# Quarter-power nitridation when atomic nitrogen recombines in pairs

**Lecturer.** Take a model nitride film growing on silicon under a remote plasma at 900 °C. Depth $y$ runs from the surface, $y=0$, to the interface with silicon, $y=x$. Nitrogen atoms dissolve at the surface with fixed concentration $C_0$, diffuse inward with constant $D$, and disappear in pairs. In quasi-steady state,

$$D\,C''=kC^2,\qquad C(0)=C_0,\qquad C(x)=0 .$$

The last condition says that the interface absorbs. The flux arriving there is $J=-D\,C'(x)$, and $w$ is the film volume formed per nitrogen atom, so $dx/dt=wJ$. The claim is that for $\Lambda=kC_0x^2/D\to\infty$

$$J\to\frac{A D^2}{k x^3},\qquad A=\tfrac32 I^3,\qquad I=\int_0^\infty\!\frac{dv}{\sqrt{1+v^3}},$$

and that at long times $x^4\simeq 4AwD^2t/k$, meaning that the ratio of the two sides tends to 1.

**Student.** A recombination event removes two atoms. Where is that factor of two?

**Lecturer.** Inside $k$. Here $kC^2$ counts atoms lost per volume and time. If $k_pC^2$ counts pair events, then $k=2k_p$.

**Student.** And why does $C_0$ vanish from the flux? More atoms at the surface should mean more at the interface.

**Lecturer.** At finite $\Lambda$ the flux does depend on $C_0$. We keep $C_0$ finite and watch the dependence drop out.

## First derivation: energy integral and quadrature

**Lecturer.** Multiply the equation by $2C'/D$. Both sides become derivatives:

$$\left(C'^2\right)'=\frac{2k}{3D}\left(C^3\right)'.$$

At the interface $C=0$ and $C'=-J/D$, which fixes the constant:

$$C'^2=\frac{J^2}{D^2}+\frac{2k}{3D}C^3 .$$

**Student.** Which root do you take?

**Lecturer.** The negative one. Since $C''\ge0$, the slope increases with depth. At the interface a nonnegative $C$ reaches zero, so the slope there is not positive, and hence it is nowhere positive. Separating variables gives

$$x=\int_0^{C_0}\frac{dC}{\sqrt{J^2/D^2+2kC^3/(3D)}} .$$

Put $C=sv$ with $s^3=3J^2/(2kD)$, and define

$$u=\frac{C_0}{s},\qquad F(u)=\int_0^u\frac{dv}{\sqrt{1+v^3}} .$$

Then $x=DsF/J$. Cubing this and inserting $s^3$ gives

$$J=\frac32F(u)^3\,\frac{D^2}{kx^3}. $$

Squaring it instead, with $J^2=\tfrac23kDs^3$, gives

$$\Lambda=\frac{kC_0x^2}{D}=\frac32\,u\,F(u)^2 .$$

**Student.** So $C_0$ is hidden in $u$. Why may I replace $F$ by $I$?

**Lecturer.** Because $F<I$, the second relation gives $u>2\Lambda/(3I^2)$. As $\Lambda\to\infty$, $u\to\infty$ and $F(u)\to I$. The integral converges because its integrand falls as $v^{-3/2}$. The substitution $r=1/(1+v^3)$ turns it into a beta function:

$$I=\frac{\Gamma(1/3)\,\Gamma(1/6)}{3\sqrt\pi}.$$

This gives $I=$ 2.8044 and $A=$ 33.082.

**Student.** Growth starts at $x=0$, where $\Lambda=0$. You cannot integrate the limiting flux from there and call the result proven.

**Lecturer.** Then integrate the full flux. Written in terms of $u$,

$$x=\sqrt{\frac{3Du}{2kC_0}}\,F(u),\qquad \frac1J=\sqrt{\frac{3}{2kDC_0^3}}\;u^{3/2}.$$

Since $F'(u)=1/\sqrt{1+u^3}$, the growth equation $dt=dx/(wJ)$ becomes

$$dt=\frac{3}{2wkC_0^2}\left[\frac{uF}{2}+\frac{u^2}{\sqrt{1+u^3}}\right]du .$$

Integrating the first term by parts gives

$$\int_0^u\frac{vF(v)}{2}\,dv=\frac{u^2F}{4}-\frac14\int_0^u\frac{v^2\,dv}{\sqrt{1+v^3}},$$

and the remaining integral of $v^2/\sqrt{1+v^3}$ is $\tfrac23(\sqrt{1+u^3}-1)$. With $x=0$ at $t=0$,

$$t=\frac{3}{8wkC_0^2}\left[u^2F(u)+2\sqrt{1+u^3}-2\right].$$

Together with $x(u)$, this is the growth curve for every thickness. Its long-time limit follows from

$$\frac{x^4}{4AwD^2t/k}=\frac{u^2F^4}{I^3\left[u^2F+2\sqrt{1+u^3}-2\right]}\longrightarrow1\qquad(u\to\infty),$$

because the square root grows as $u^{3/2}$, more slowly than $u^2$. That is the quarter-power law.

**Student.** Does the same curve give something sensible for a thin film?

**Lecturer.** For $u\to0$, $F\simeq u$. The bracket tends to $2u^3$ and $x^2$ to $3Du^3/(2kC_0)$, so $x^2\simeq2wDC_0t$. This is the parabolic law of diffusion without recombination. The curve therefore passes from a half power to a quarter power.

This passage from the half power to the quarter power is plotted as scaled thickness $x\sqrt{kC_0/D}=\sqrt\Lambda$ against scaled time $wkC_0^2t$, so that one curve serves all constant values of $D$, $k$, $w$ and $C_0$. The two limiting laws cross at $wkC_0^2t=A$. The full curve stays below both, following the half-power law at early times and approaching the quarter-power law at late times.

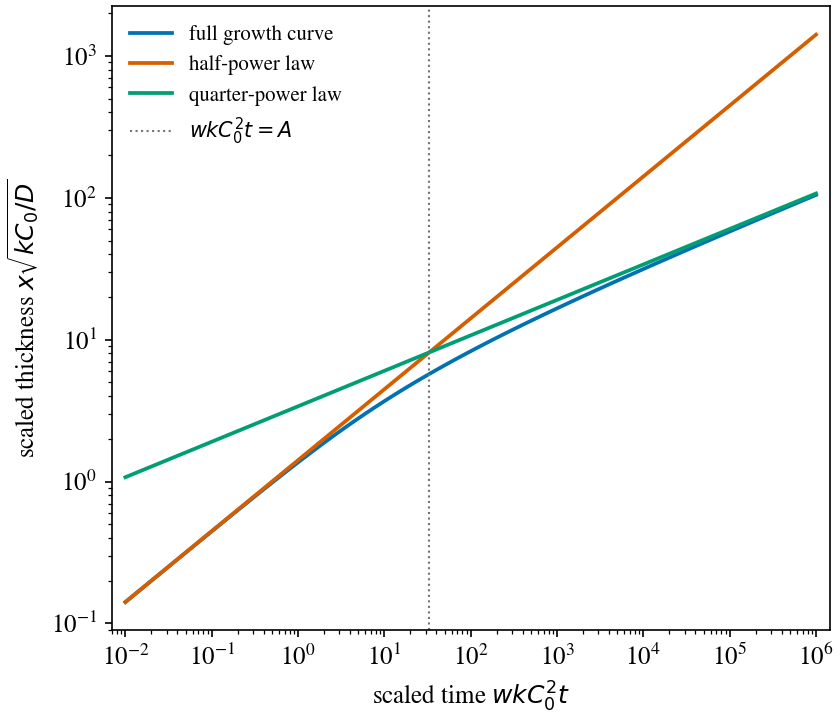

## Second derivation: a lattice of poles

**Student.** Everything rests on that one integral. Can you find $A$ without it?

**Lecturer.** Yes, by building the concentration profile from its singularities in the complex plane. Take the triangular lattice of points

$$p=\tfrac32(m+n)+\tfrac{i\sqrt3}{2}(m-n),\qquad m,n\ \text{integers},$$

and the Weierstrass function

$$P(z)=\frac1{z^2}+\sum_{p\ne0}\left[\frac1{(z-p)^2}-\frac1{p^2}\right].$$

It is even and has every lattice vector as a period.

**Student.** Why should it know anything about recombination?

**Lecturer.** Expand it about $z=0$:

$$P=z^{-2}+3z^2\sum_{p\ne0}p^{-4}+O(z^4).$$

Multiplication by $e^{i\pi/3}$ maps the lattice onto itself but multiplies $\sum p^{-4}$ by $e^{-4i\pi/3}\neq1$. That sum is therefore zero, and $P=z^{-2}+O(z^4)$. Hence $P''$ and $6P^2$ both equal $6z^{-4}+O(z^2)$. Their difference has no poles and is doubly periodic, so it is bounded. By Liouville's theorem it is constant, and at $z=0$ it vanishes. Thus

$$P''=6P^2 .$$

**Student.** You still need a place where the concentration is zero.

**Lecturer.** Symmetry supplies it. Let $\rho=e^{2\pi i/3}$. Rotating the lattice gives $P(\rho z)=\rho^{-2}P(z)=\rho P(z)$. The number $\rho-1$ is a lattice vector, so $P(\rho)=P(1)$. Together these give $P(1)=\rho P(1)$, hence $P(1)=0$.

**Student.** Could $P$ cross zero earlier, between 0 and 1?

**Lecturer.** No. $P$ has one double pole per cell and therefore two zeros per cell. Since $P$ is even, $-1$ is a zero too, and $2$ is not a lattice vector, so $1$ and $-1$ are the two. The real lattice points are multiples of 3, so no point of $(0,1)$ is equivalent to either. The lattice equals its own complex conjugate, so $P$ is real there, and it is positive near 0. It stays positive up to 1.

Now place the pole a distance $\delta$ outside the film surface and write $\ell=x+\delta$:

$$C(y)=\frac{6D}{k\ell^2}\,P\!\left(\frac{y+\delta}{\ell}\right).$$

Both $DC''$ and $kC^2$ equal $36D^2P^2/(k\ell^4)$, and $C(x)=0$. With $\zeta=\delta/\ell$, the surface condition reads

$$\Lambda=6(1-\zeta)^2P(\zeta).$$

The right side runs continuously from infinity at $\zeta\to0$ to zero at $\zeta\to1$, so a suitable $\delta$ exists for every $C_0>0$.

**Student.** You guessed a solution. How do you know it is the physical one?

**Lecturer.** Let $C_1$ and $C_2$ be two nonnegative solutions and $e=C_1-C_2$. Then $De''=k(C_1+C_2)e$, with $e=0$ at both ends. Multiplying by $e$ and integrating by parts gives

$$\int_0^x\left[D e'^2+k(C_1+C_2)e^2\right]dy=0 .$$

Both terms are nonnegative, so $e'=0$, and with the end values $e=0$. There is one nonnegative solution.

Its interface flux follows from $P'(z)=-2\sum_p(z-p)^{-3}$:

$$J=\frac{A D^2}{k(x+\delta)^3},\qquad A=12\sum_p\frac1{(1-p)^3}.$$

**Student.** That is a double sum. Can it be evaluated, or is it a new name for the unknown?

**Lecturer.** It converges absolutely, so we may sum it column by column, each column having a fixed real part. Differentiating $\sum_n(n+a)^{-2}=\pi^2/\sin^2\pi a$ gives

$$\sum_n\frac1{(n+a)^3}=\frac{\pi^3\cos\pi a}{\sin^3\pi a}.$$

Column $j$ has real part $3j/2$ and imaginary parts $\sqrt3\,(n+j/2)$. Thus

$$1-p=-i\sqrt3\,(n+a),\qquad a=\frac j2+\frac{i(1-3j/2)}{\sqrt3}.$$

Inserting this for even $j=2m$ and odd $j=2m+1$ yields

$$A=\frac{4\pi^3}{\sqrt3}\sum_{m=-\infty}^{\infty}\left[\frac{\cosh\alpha_m}{\sinh^3\alpha_m}+\frac{\sinh\beta_m}{\cosh^3\beta_m}\right],$$

$$\alpha_m=\frac{\pi(1-3m)}{\sqrt3},\qquad \beta_m=\frac{\pi(6m+1)}{2\sqrt3}.$$

The terms from $m=-3$ to $3$ give $A=$ 33.082, in agreement with the quadrature.

**Student.** And the disappearance of $C_0$?

**Lecturer.** On any interval $\zeta_1\le\zeta\le1$ with $\zeta_1>0$, the function $6(1-\zeta)^2P(\zeta)$ is bounded. So $\Lambda\to\infty$ forces $\zeta\to0$: the pole approaches the surface on the scale of the film. Since $x=(1-\zeta)\ell$,

$$J=(1-\zeta)^3\frac{A D^2}{kx^3}\longrightarrow\frac{A D^2}{kx^3}.$$

For growth, multiply $dx/dt=wJ$ by $4x^3$:

$$\frac{d(x^4)}{dt}=\frac{4AwD^2}{k}(1-\zeta)^3 .$$

The rate $wJ$ is positive and continuous at every finite $x>0$, so the thickness cannot level off. As $x$ grows, $\Lambda\to\infty$ and $(1-\zeta)^3\to1$. Its time average then also tends to 1, and $x^4/t\to4AwD^2/k$.

**Student.** Do the routes agree before the limit as well?

**Lecturer.** They must, because the solution is unique. Comparing the two flux formulas gives $1-\zeta=F(u)/I$. Comparing the two expressions for $\Lambda$ then gives $P(\zeta)=uI^2/4$.

## A model run

**Student.** Put numbers in. How far is a real run time from the limit?

**Lecturer.** For the model film at 900 °C, take these assumed parameters:

| Assumed quantity | Value |
|---|---|
| $D$ | 10⁻¹² cm²/s |
| $k$ | 10⁻¹⁸ cm³/s |
| $w$ | 0.02 nm³ |
| $C_0$ | 10²¹ cm⁻³ |

After 3600 s, starting from zero thickness:

| Model result | Value |
|---|---|
| Thickness from the quarter-power law | 17.6 nm |
| Thickness from the full growth curve | 16.8 nm |
| $\Lambda$ on the full curve | 2820 |

The full curve lies below the power law because $F<I$ makes the flux smaller at every thickness.

**Student.** You dropped $\partial C/\partial t$ at the start. Where does rapid diffusion enter?

**Lecturer.** In exactly that step. The diffusion time is $x^2/D$. Under the quarter-power law the growth time $x/(dx/dt)$ is $4t$. Their ratio, $x^2/(4Dt)$, is 2.0 × 10⁻⁴ at the end of this run. The quasi-steady premise is that this ratio is small.

**Student.** If I want twice the thickness?

**Lecturer.** In the quarter-power regime you need 16 times the time. Doubling $D$ at fixed $k$ multiplies the thickness by $\sqrt2$, because $x\propto D^{1/2}$. Doubling $k$ divides it by $2^{1/4}$.

## What each route assumes

**Student.** Which premises do the two derivations share?

**Lecturer.** These:

- The film is planar, with uniform and constant $D$, $k$ and $w$.
- $C_0$ is fixed, and the profile is quasi-steady.
- Pair recombination is the sole loss inside the film, and the pairs supply no atoms to the film or the interface.
- The interface holds $C=0$, and each atom arriving there adds the volume $w$.
- The power law needs $\Lambda\to\infty$; the formulas with $u$ or $\delta$ do not.

**Student.** And separately?

**Lecturer.** The quadrature uses the fact that the loss depends on position through $C$ alone, which makes the equation integrable after multiplication by $C'$. A loss $r(C)$ would replace $kC^3/3$ by $\int_0^C r(c)\,dc$ in the first integral. The square law enters when that integral is scaled to $1+v^3$.

The lattice route uses the square law from the start, through $P''=6P^2$. It also uses the lattice's rotation symmetry, Liouville's theorem and the uniqueness argument. It obtains $A$ from a sum over poles, without the integral $I$.